The exponentially small exchange of a quasi-one-dimensional two-hole Wigner molecule: margin comments

1. The statement and its premises

Two holes of effective mass m move along the axis of a nanowire in the trap mω²x²/2. Transverse motion is frozen in its ground state. The lowest hole doublet is treated as a spin 1/2 without spin-orbit coupling, and there is no magnetic field. The holes repel through a uniform medium of dielectric constant ε. The finite thickness of the wire enters through a length w that softens the repulsion:

U(x) = e²/[4πε₀ε √(x² + w²)], with x = x₁ − x₂.

Define l = √(ħ/mω), a* = 4πε₀εħ²/(me²) and λ = l/a*. Let J be the energy of the lowest triplet minus that of the lowest singlet. The claim is that for ω → 0, at fixed m, ε and w > 0,

ln(J/ħω) / (2λ)^(2/3) → −(3/2) ln(2 + √3).

This is the meaning of the shorter form J ~ ħω exp[−(3/2) ln(2 + √3) (2λ)^(2/3)]. The sign ~ fixes the leading exponent and leaves the prefactor open.

2. Why one coordinate is enough

With X = (x₁ + x₂)/2 one has x₁² + x₂² = 2X² + x²/2. The kinetic energy splits likewise, with mass 2m for X and m/2 for x. The centre of mass is therefore a free-standing oscillator, and it stays in its ground state in both of the states compared.

Measure x in units of l (ξ = x/l, η = w/l) and energy in units of ħω. The relative Hamiltonian is

H = −d²/dξ² + V(ξ), V = ξ²/4 + λ/√(ξ² + η²).

The coefficient λ arises because e²/(4πε₀εl) = ħ²/(m a* l) = ħω l/a*.

Exchanging the holes sends ξ to −ξ. The spin singlet is antisymmetric, so its orbital part is even; the triplet's is odd. Hence J/ħω = E(odd) − E(even), taken between the lowest levels of each parity.

3. Where the holes sit

V′ = 0 away from the origin gives (ξ² + η²)^(3/2) = 2λ. Write ξ₀ = (2λ)^(1/3), s = η/ξ₀ and b = √(1 − s²), with s < 1. The minima lie at ξ = ±bξ₀. For w ≪ d₀ the separation is

d₀ = lξ₀ = l(2λ)^(1/3).

Now put ξ = ξ₀t and r = √(t² + s²). Since λ = ξ₀³/2,

V = (ξ₀²/4)(r² + 2/r − s²).

The minimum is at r = 1, with value V₀ = (ξ₀²/4)(3 − s²). Subtracting it leaves a perfect square times a simple factor:

V − V₀ = (ξ₀²/4)(r² + 2/r − 3) = (ξ₀²/4)(1 − r)²(r + 2)/r.

Near the minimum r − 1 ≈ b(t − b), so V − V₀ ≈ κ²(ξ − bξ₀)² with κ = (√3/2)b. The local ground state is a Gaussian with energy V₀ + κ.

4. Why the splitting contains the whole barrier

Let ψₑ and ψₒ be the lowest even and odd eigenfunctions. Multiply the equation of each by the other, subtract, and integrate from 0 to ∞. Since ψₒ(0) = 0 and ψₑ′(0) = 0,

[E(odd) − E(even)] ∫₀^∞ ψₑψₒ dξ = ψₑ(0) ψₒ′(0).

Both factors on the right carry the decay from one well to the origin. Their product carries it twice, which equals the decay from well to well.

The same identity shows why w must not vanish. For w = 0 a finite Coulomb energy requires ψₑ(0) = 0, because ∫|ψ|²/|ξ| dξ otherwise diverges at the origin. Then J = 0: even and odd states solve the same half-line problem. The thickness opens the channel, although it will drop out of the leading exponent.

5. The tunnelling amplitude, with its prefactor

Keep s fixed and let ξ₀ grow. Let φ be the normalised state of the right-hand well, y = bξ₀ − ξ the distance into the barrier, and P = √(V − V₀). At energy V₀ + κ the WKB decay rate is √(P² − κ) ≈ P − κ/(2P). Therefore

φ(y) = (κ/π)^(1/4) √(κy/P) exp[−∫₀^y P dy′ + ½∫₀^y (κ/P − 1/y′) dy′].

Close to the well P ≈ κy, and this becomes (κ/π)^(1/4) exp(−κy²/2), the normalised Gaussian. That fixes the constant.

Up to exponentially small terms ψₑ and ψₒ are [φ(ξ) ± φ(−ξ)]/√2. So ψₑ(0) = √2 φ(0), ψₒ′(0) = √2 P(0)φ(0) to leading WKB order, and the overlap integral on the half-line is 1/2. The identity of comment 4 gives J/ħω = 4P(0)φ(0)², or

J ≈ ħω C(s) (2λ)^(1/3) exp[−I(s)(2λ)^(2/3)],

I(s) = ∫₀^b (1 − r) √((r + 2)/r) dt,

C(s) = 4(3/4)^(3/4) π^(−1/2) (1 − s²)^(5/4) exp A(s),

A(s) = ∫₀^b { [√3 b/(1 − r)] √(r/(r + 2)) − 1/(b − t) } dt.

The factor ξ₀² in the exponent comes from P ∝ ξ₀ and dξ = ξ₀dt. The factor ξ₀ in front comes from y = bξ₀ at the origin.

6. The integral behind ln(2 + √3)

For s → 0, r becomes t and b becomes 1. The integrand of I(s) decreases with r, and r ≥ t, so it is bounded by its s = 0 form, which is integrable. Dominated convergence gives I(s) → I(0), with I(s) < I(0) for s > 0.

Substitute u = t + 1. Then √((t + 2)/t) = (u + 1)/√(u² − 1), and

I(0) = ∫₁² (2 + u − u²)/√(u² − 1) du.

The three terms have the antiderivatives 2 arcosh u, √(u² − 1) and −½[u√(u² − 1) + arcosh u]. At u = 2 the square roots contribute √3 − √3 = 0; at u = 1 everything vanishes. What remains is

I(0) = (3/2) arcosh 2 = (3/2) ln(2 + √3) = 1.975.

7. Why the wire thickness leaves the leading exponent alone

In a given wire w/a* stays fixed as ω → 0, and WKB need not hold at distances comparable with w or a*. For x ≪ d₀, however, the trap and level energies are small beside the Coulomb term, because their ratio to it is at most of order √(x² + w²)/d₀, and w/d₀ → 0 as ω → 0. The equation there is

d²ψ/dx² = ψ/[a*√(x² + w²)],

which contains no ω. Join it to the WKB solution at a fixed distance x_c much larger than w and a*. The inner region then supplies a factor that depends on w, a* and x_c but not on ω.

The part of the WKB exponent removed by starting at x_c is also free of ω in this limit: ∫₀^{x_c} dx/√(a*x) = 2√(x_c/a*) for each side. Beyond x_c the softening changes the Coulomb decay rate by an amount proportional to w²x^(−5/2), whose integral is bounded.

Hence ln(J/ħω) = −I(0)(2λ)^(2/3) plus terms that grow at most like ln λ. Division by (2λ)^(2/3) proves the claim of comment 1.

8. Why a circular dot gives a power law instead

Take the same trap frequency in two dimensions, with the unsoftened repulsion. The relative motion has angular momentum M, even for the singlet and odd for the triplet. With the radial function u = √ρ R the effective potential is

ρ²/4 + λ/ρ + (M² − 1/4)/ρ².

The holes can exchange places by rotating around the ring ρ = ξ₀, without crossing the Coulomb barrier. The radial width stays of order one while ξ₀ grows, so the difference between |M| = 1 and M = 0 is 1/ξ₀² to leading order:

J(circular) ≈ ħω(2λ)^(−2/3).

9. A hole dot in a Ge/Si core-shell nanowire

Model the holes as moving in a Ge core and use the static dielectric constant of bulk Ge, 16.2 (300 K, Ioffe Institute), for the whole surroundings. The other parameters are assumed: m = 0.2 free-electron masses, ħω = 0.3 meV and w = 5 nm.

The lengths are a* = 4.29 nm and l = 35.6 nm, so λ = 8.31. The unsoftened separation is d₀ = 91.0 nm, and s = w/d₀ = 0.0550.

Leading exponent: I(0)(2λ)^(2/3) = 12.9. The bare exponential ħω exp[−I(0)(2λ)^(2/3)] is 7.73 × 10⁻⁷ meV.

Finite thickness: I(s) = 1.57 and C(s) = 1.13. The formula of comment 5 gives J = 3.18 × 10⁻⁵ meV.

Direct diagonalisation of H with the same parameters gives J = 3.15 × 10⁻⁵ meV. This is 41 times the bare exponential, which shows how much the prefactor and the thickness matter at this λ.

Circular comparison: ħω(2λ)^(−2/3) = 0.0460 meV, which is 1500 times the diagonalised exchange of the wire model.

The circular dot's power law is set against the wire's exponentially small exchange as ħω varies, with m = 0.2 free-electron masses and ε = 16.2 held fixed, and w = 5 nm in the wire formula of comment 5. Towards weaker traps the wire exchange falls much faster than the circular one, and the bare exponential stays well below the formula with prefactor and thickness. The single diagonalised value, at ħω = 0.3 meV, lies close to that formula.

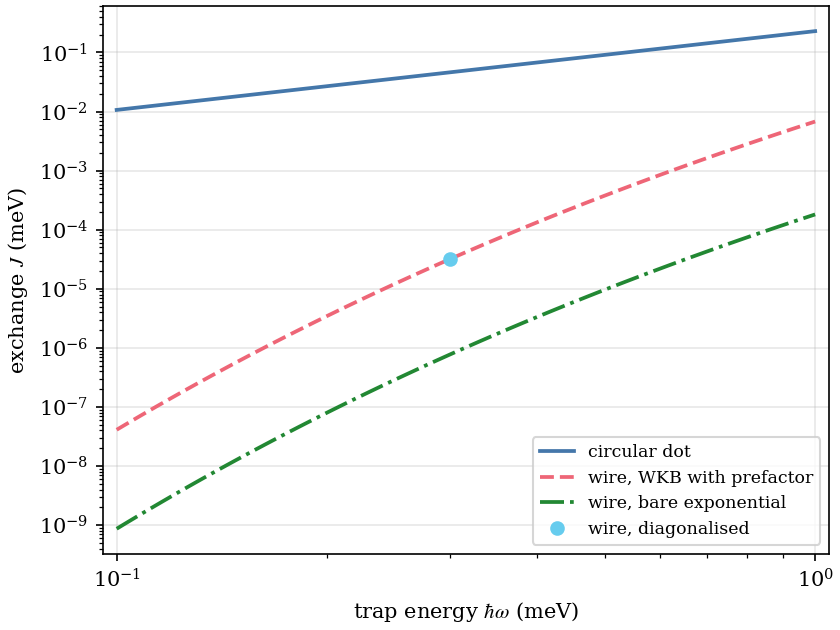

